# Jackiw–Rebbi zero mode and half-integer soliton charge

## 1. Premises

Take non-interacting electrons of charge $-e$, with $e>0$, on an infinite line at zero temperature. For one spin species,

$$H=v\,p\,\sigma_y+m(x)\,\sigma_x,\qquad p=-i\hbar\,\partial_x,\qquad v>0. \tag{1}$$

The standard Pauli matrices act on a two-component orbital wave function $\psi=(u,w)^T$, not on spin. Write $|\psi|^2=|u|^2+|w|^2$.

- The mass $m(x)$ is a fixed, real, smooth function with the dimension of energy. Both $m$ and $m'=dm/dx$ are bounded.
- The mass forms a wall, or soliton: $m\to\pm m_0$ as $x\to\pm\infty$, with $m_0>0$.
- All states with $E<0$ are filled and all states with $E>0$ are empty. A state at $E=0$ has occupation $f=0$ or $1$.
- Charge is measured from the uniform reference $m=m_0$. Its spectrum is $E=\pm\sqrt{v^2p^2+m_0^2}$, and its lower band is filled.

## 2. The zero mode

Insert the Pauli matrices in (1):

$$H=\begin{pmatrix}0&A^\dagger\\ A&0\end{pmatrix},\qquad A=\hbar v\,\partial_x+m,\qquad A^\dagger=-\hbar v\,\partial_x+m .$$

The eigenvalue problem becomes

$$Au=Ew,\qquad A^\dagger w=Eu. \tag{2}$$

At $E=0$ the two equations decouple. Each is linear and of first order, so each has a one-dimensional solution space:

$$u=c_1e^{-W(x)},\qquad w=c_2e^{+W(x)},\qquad W(x)=\frac{1}{\hbar v}\int_0^x m(x')\,dx' .$$

For $x\to+\infty$ the integrand tends to $m_0$. For $x\to-\infty$ it tends to $-m_0$, and the direction of integration is reversed too. Hence $W\sim m_0|x|/\hbar v$ at both ends.

So $e^{-W}$ is square-integrable, while $e^{+W}$ grows and forces $c_2=0$. There is one, and only one, normalisable zero mode:

$$\psi_0(x)=\mathcal N\exp\!\left[-\frac{1}{\hbar v}\int_0^x m(x')\,dx'\right]\begin{pmatrix}1\\0\end{pmatrix},\qquad \sigma_z\psi_0=+\psi_0. \tag{3}$$

The argument used the two limits of $m$ and not its shape in between. For the reversed wall, $W\to-\infty$ at both ends, and the zero mode is $(0,e^{W})^T$ with $\sigma_z=-1$. If the two limits have the same sign, each exponential grows at one end and there is no zero mode.

Next square $H$. The commutator $[\partial_x,m]=m'$ gives

$$H^2=\begin{pmatrix}A^\dagger A&0\\0&AA^\dagger\end{pmatrix}=-(\hbar v)^2\partial_x^2+m^2-\hbar v\,m'\,\sigma_z. \tag{4}$$

Each block is a Schrödinger operator with a bounded potential.

## 3. The tanh wall

Let $m=m_0\tanh(x/\xi)$ with $\xi>0$, and define

$$z=\frac{x}{\xi},\qquad s=\frac{m_0\xi}{\hbar v}.$$

Since $\int_0^z\tanh z'\,dz'=\ln\cosh z$, the exponent is $W=s\ln\cosh z$. Thus $u=\mathcal N\,\mathrm{sech}^s z$.

To normalise, substitute $r=\tanh z$, with $dr=(1-r^2)\,dz$. This gives Euler's beta integral:

$$\int_{-\infty}^{\infty}\mathrm{sech}^{2s}z\,dz=\int_{-1}^{1}(1-r^2)^{s-1}dr=\frac{\sqrt\pi\,\Gamma(s)}{\Gamma(s+\frac12)} .$$

Therefore

$$\psi_0=\left[\frac{\Gamma(s+\frac12)}{\sqrt\pi\,\Gamma(s)\,\xi}\right]^{1/2}\mathrm{sech}^s\!\left(\frac x\xi\right)\begin{pmatrix}1\\0\end{pmatrix}. \tag{5}$$

The amplitude falls as $e^{-|x|/\ell}$ far from the wall, with $\ell=\xi/s=\hbar v/m_0$.

For this profile the lower block of (4) is

$$AA^\dagger=-(\hbar v)^2\partial_x^2+m_0^2+m_0^2\left(\frac1s-1\right)\mathrm{sech}^2z. \tag{6}$$

By (2), a state with $E\neq0$ has $w\neq0$ and obeys $AA^\dagger w=E^2w$. For $s\le1$ the first and last terms of (6) are non-negative, so $E^2\ge m_0^2$. For $s\le 1$ the zero mode is therefore the only state inside the gap.

## 4. Spectral symmetry

Return to a general wall. The matrix $\sigma_z$ anticommutes with $\sigma_x$ and $\sigma_y$, so

$$\sigma_zH\sigma_z=-H. \tag{7}$$

If $H\psi=E\psi$, then $H(\sigma_z\psi)=-E(\sigma_z\psi)$. The map is unitary, so it pairs the states of positive and negative energy one to one.

It sends $(u,w)$ to $(u,-w)$. Partners therefore have the same density at every point:

$$|\psi_{-E}(x)|^2=|\psi_E(x)|^2. \tag{8}$$

By (3), the zero mode is its own partner.

## 5. Charge of the wall

**Definition.** The density of the filled sea diverges, both with and without the wall. Give every state the weight $e^{-tE^2}$, with $t>0$, in both systems:

$$n_t(x)=\sum_{\text{occupied}}e^{-tE^2}|\psi_E(x)|^2 .$$

The sum includes an integral over scattering states. A superscript $0$ marks the uniform reference. Define

$$\delta n(x)=\lim_{t\to0}\left[n_t(x)-n_t^0(x)\right],\qquad Q=-e\int\delta n(x)\,dx .$$

The limit is taken at fixed $x$, before the integration.

**Step 1: sum over all states.** Let $S_t(x)$ be the weighted density of the states with $E<0$. By (8), the states with $E>0$ give the same amount. The zero mode has weight one. Completeness of the eigenstates gives

$$K_t(x)\equiv\mathrm{tr}\,\langle x|e^{-tH^2}|x\rangle=2S_t(x)+|\psi_0(x)|^2 ,$$

where the trace runs over the two components. The reference obeys (7) too and has no zero mode, so $K_t^0=2n_t^0$.

**Step 2: subtract.** With the wall, $n_t=S_t+f|\psi_0|^2$. Eliminate $S_t$:

$$n_t-n_t^0=\left(f-\tfrac12\right)|\psi_0|^2+\tfrac12\left(K_t-K_t^0\right). \tag{9}$$

**Step 3: bound the last term.** In the reference, each component contributes

$$g_t=\int\frac{d\kappa}{2\pi}\,e^{-t[(\hbar v\kappa)^2+m_0^2]}=\frac{e^{-tm_0^2}}{2\hbar v\sqrt{\pi t}},\qquad K_t^0=2g_t .$$

With the wall, the potentials in (4) are $V=m^2\mp\hbar v\,m'$. By the premises, $|V-m_0^2|\le C$ for some constant $C$.

For a bounded potential the Feynman–Kac formula holds. It writes each diagonal kernel as $g_t$ times an average of $\exp[-\int_0^t(V-m_0^2)\,dt']$ over closed Brownian paths. On every path this factor lies between $e^{-Ct}$ and $e^{Ct}$. Adding the two components,

$$|K_t-K_t^0|\le2g_t\left(e^{Ct}-1\right)\sim\frac{C\sqrt t}{\hbar v\sqrt\pi}\to0\qquad(t\to0).$$

**Step 4: take the limit.** Equation (9) and the normalisation of $\psi_0$ give

$$\boxed{\;\delta n(x)=\left(f-\tfrac12\right)|\psi_0(x)|^2,\qquad Q=-e\left(f-\tfrac12\right).\;} \tag{10}$$

Per spin species, the wall carries $+e/2$ with the zero mode empty and $-e/2$ with it filled. The sea lacks half an electron, and the deficit has the shape of the zero mode. The value of $Q$ is independent of $v$, $m_0$ and the profile of the wall.

## 6. Direct check at $s=1$

For $s=1$, the operator (6) has a constant potential, so $w$ is a plane wave $e^{iqz}$. Equation (2) then supplies $u=A^\dagger w/E$. The states of negative energy are

$$\psi_q=\frac{e^{iqz}}{\sqrt2}\begin{pmatrix}-\dfrac{\tanh z-iq}{\sqrt{1+q^2}}\\ 1\end{pmatrix},\qquad E=-m_0\sqrt{1+q^2}.$$

They have no reflected wave and unit density at infinity. They are thus counted with the measure $dq/(2\pi\xi)$, like the plane waves of the reference. Their density is

$$|\psi_q|^2=1-\frac{\mathrm{sech}^2z}{2(1+q^2)} .$$

The difference from the reference is integrable in $q$, so the limit $t\to0$ can be taken under the integral:

$$\delta n=-\frac{\mathrm{sech}^2z}{2\xi}\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac1{1+q^2}=-\frac{\mathrm{sech}^2z}{4\xi}.$$

Equation (5) gives $|\psi_0|^2=\mathrm{sech}^2z/(2\xi)$ at $s=1$. Hence $\delta n=-\frac12|\psi_0|^2$, which is (10) with $f=0$.

## 7. Reversed spin and charge

Let both spin species obey (1). They fill the same negative-energy orbitals, so the sea is a spin singlet. Adding (10) for the two species,

$$Q=-e\,(f_\uparrow+f_\downarrow-1),\qquad S_z=\frac\hbar2\,(f_\uparrow-f_\downarrow).$$

| Electrons in the zero mode | Charge | Spin |
|---|---|---|
| none | $+e$ | $0$ |
| one, up or down | $0$ | $1/2$ |
| two | $-e$ | $0$ |

An electron or hole added to the uniform reference has charge $\mp e$ together with spin $1/2$. The soliton reverses this relation: it is spinless when charged and has spin $1/2$ when neutral.

## 8. Gate-reversal line in gapped graphene

**Model.** Take a single graphene sheet in the Dirac description, with uncoupled valleys $\tau=\pm1$. Assume that a gate structure puts the sublattices A and B at energies $+m(x)$ and $-m(x)$. Their order reverses across the line $x=0$. With Pauli matrices $\Sigma_i$ in sublattice space,

$$H_\tau=v\,(\tau p_x\Sigma_x+p_y\Sigma_y)+m(x)\,\Sigma_z .$$

Take the envelope functions periodic along the line, with period $L$. Then $p_y=\hbar k$ with $k=2\pi j/L$ and integer $j$.

**Reduction.** Define $\sigma_x=\Sigma_z$, $\sigma_y=\tau\Sigma_x$ and $\sigma_z=\tau\Sigma_y$. These matrices square to one, anticommute and satisfy $\sigma_x\sigma_y=i\sigma_z$, so they are again Pauli matrices. In terms of them,

$$H_\tau(k)=H+\tau\hbar vk\,\sigma_z ,$$

with $H$ given by (1). The channel $k=0$ is the problem solved above.

**Bound branch.** Since $H\psi_0=0$ and $\sigma_z\psi_0=\psi_0$, the zero mode is an eigenstate at every $k$:

$$E_\tau(k)=\tau\hbar vk .$$

Each valley has one such branch per spin, with velocity $\tau v$ along the line. By (7),

$$H_\tau(k)^2=H^2+(\hbar vk)^2. \tag{11}$$

For the tanh wall with $s\le1$, all other states therefore have $E^2\ge m_0^2+(\hbar vk)^2$.

**Charge.** Put the Fermi level at $E=0$. Group the channels with $k\ne0$ into pairs $\pm k$, and take $t\to0$ in each pair before summing.

1. The relation $\sigma_zH_\tau(k)\sigma_z=-H_\tau(-k)$ matches the positive and negative energies of a pair, with equal densities.
2. By (11), a pair has no zero mode.
3. By (11), its kernel is $2e^{-t(\hbar vk)^2}K_t$, and that of the reference carries the same factor. Step 3 of Section 5 makes the difference vanish.

Every pair thus has $\delta n=0$. The channel $k=0$ remains, and the line carries $Q=\pm e/2$ per valley and spin. With that level empty or filled, the charge per unit area is

$$\rho(x)=\pm\frac{e}{2L}\,|\psi_0(x)|^2. \tag{12}$$

## 9. Numerical illustration

Take a tanh wall with these assumed model parameters: $v$ = 10⁶ m/s, $m_0$ = 50 meV, $\xi$ = 10 nm and $L$ = 500 nm. The results belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Gap far from the line | $2m_0$ | 100 meV |
| Velocity scale | $\hbar v$ | 0.658 eV nm |
| Exponent | $s=m_0\xi/\hbar v$ | 0.760 |
| Decay length of the amplitude | $\ell=\hbar v/m_0$ | 13.2 nm |
| Peak probability density, from (5) | $\lvert\psi_0(0)\rvert^2$ | 0.0421 nm⁻¹ |
| Level spacing of the bound branch | $2\pi\hbar v/L$ | 8.27 meV |

Here $s<1$, so the bound branch is the only one in the gap for each valley and spin. Its $k=0$ level lies at zero energy.

Leave that level empty. By (12), the charge density peaks on the line at $\rho(0)/e$ = 4.21 × 10⁹ cm⁻² per valley and spin. Integrating (5) numerically puts a fraction 0.680 of the charge, or 0.340 $e$, within $|x|<\xi$. The integral over all $x$ is $+e/2$, and it becomes $-e/2$ when one electron fills the level.

The charge within $|x|<X$, equal to $\frac e2\int_{-X}^{X}|\psi_0|^2\,dx$ per valley and spin with the level empty, is plotted against $X$ for the widths $\xi$ = 2, 10 and 30 nm, at fixed $v$ = 10⁶ m/s and $m_0$ = 50 meV. A wider wall spreads the charge over a larger distance, but all three curves approach the same total $e/2$, as (10) requires.

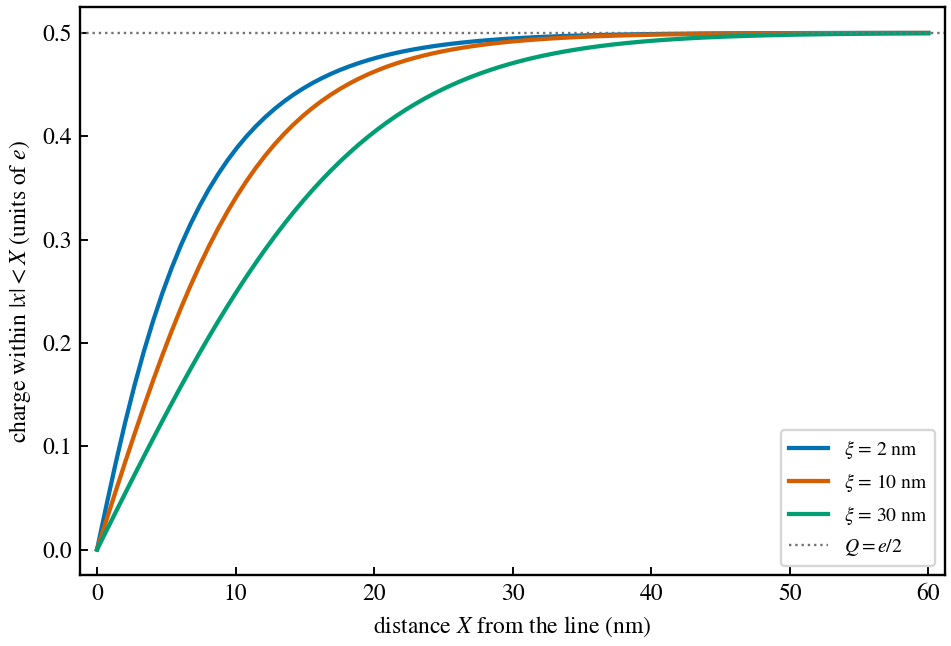

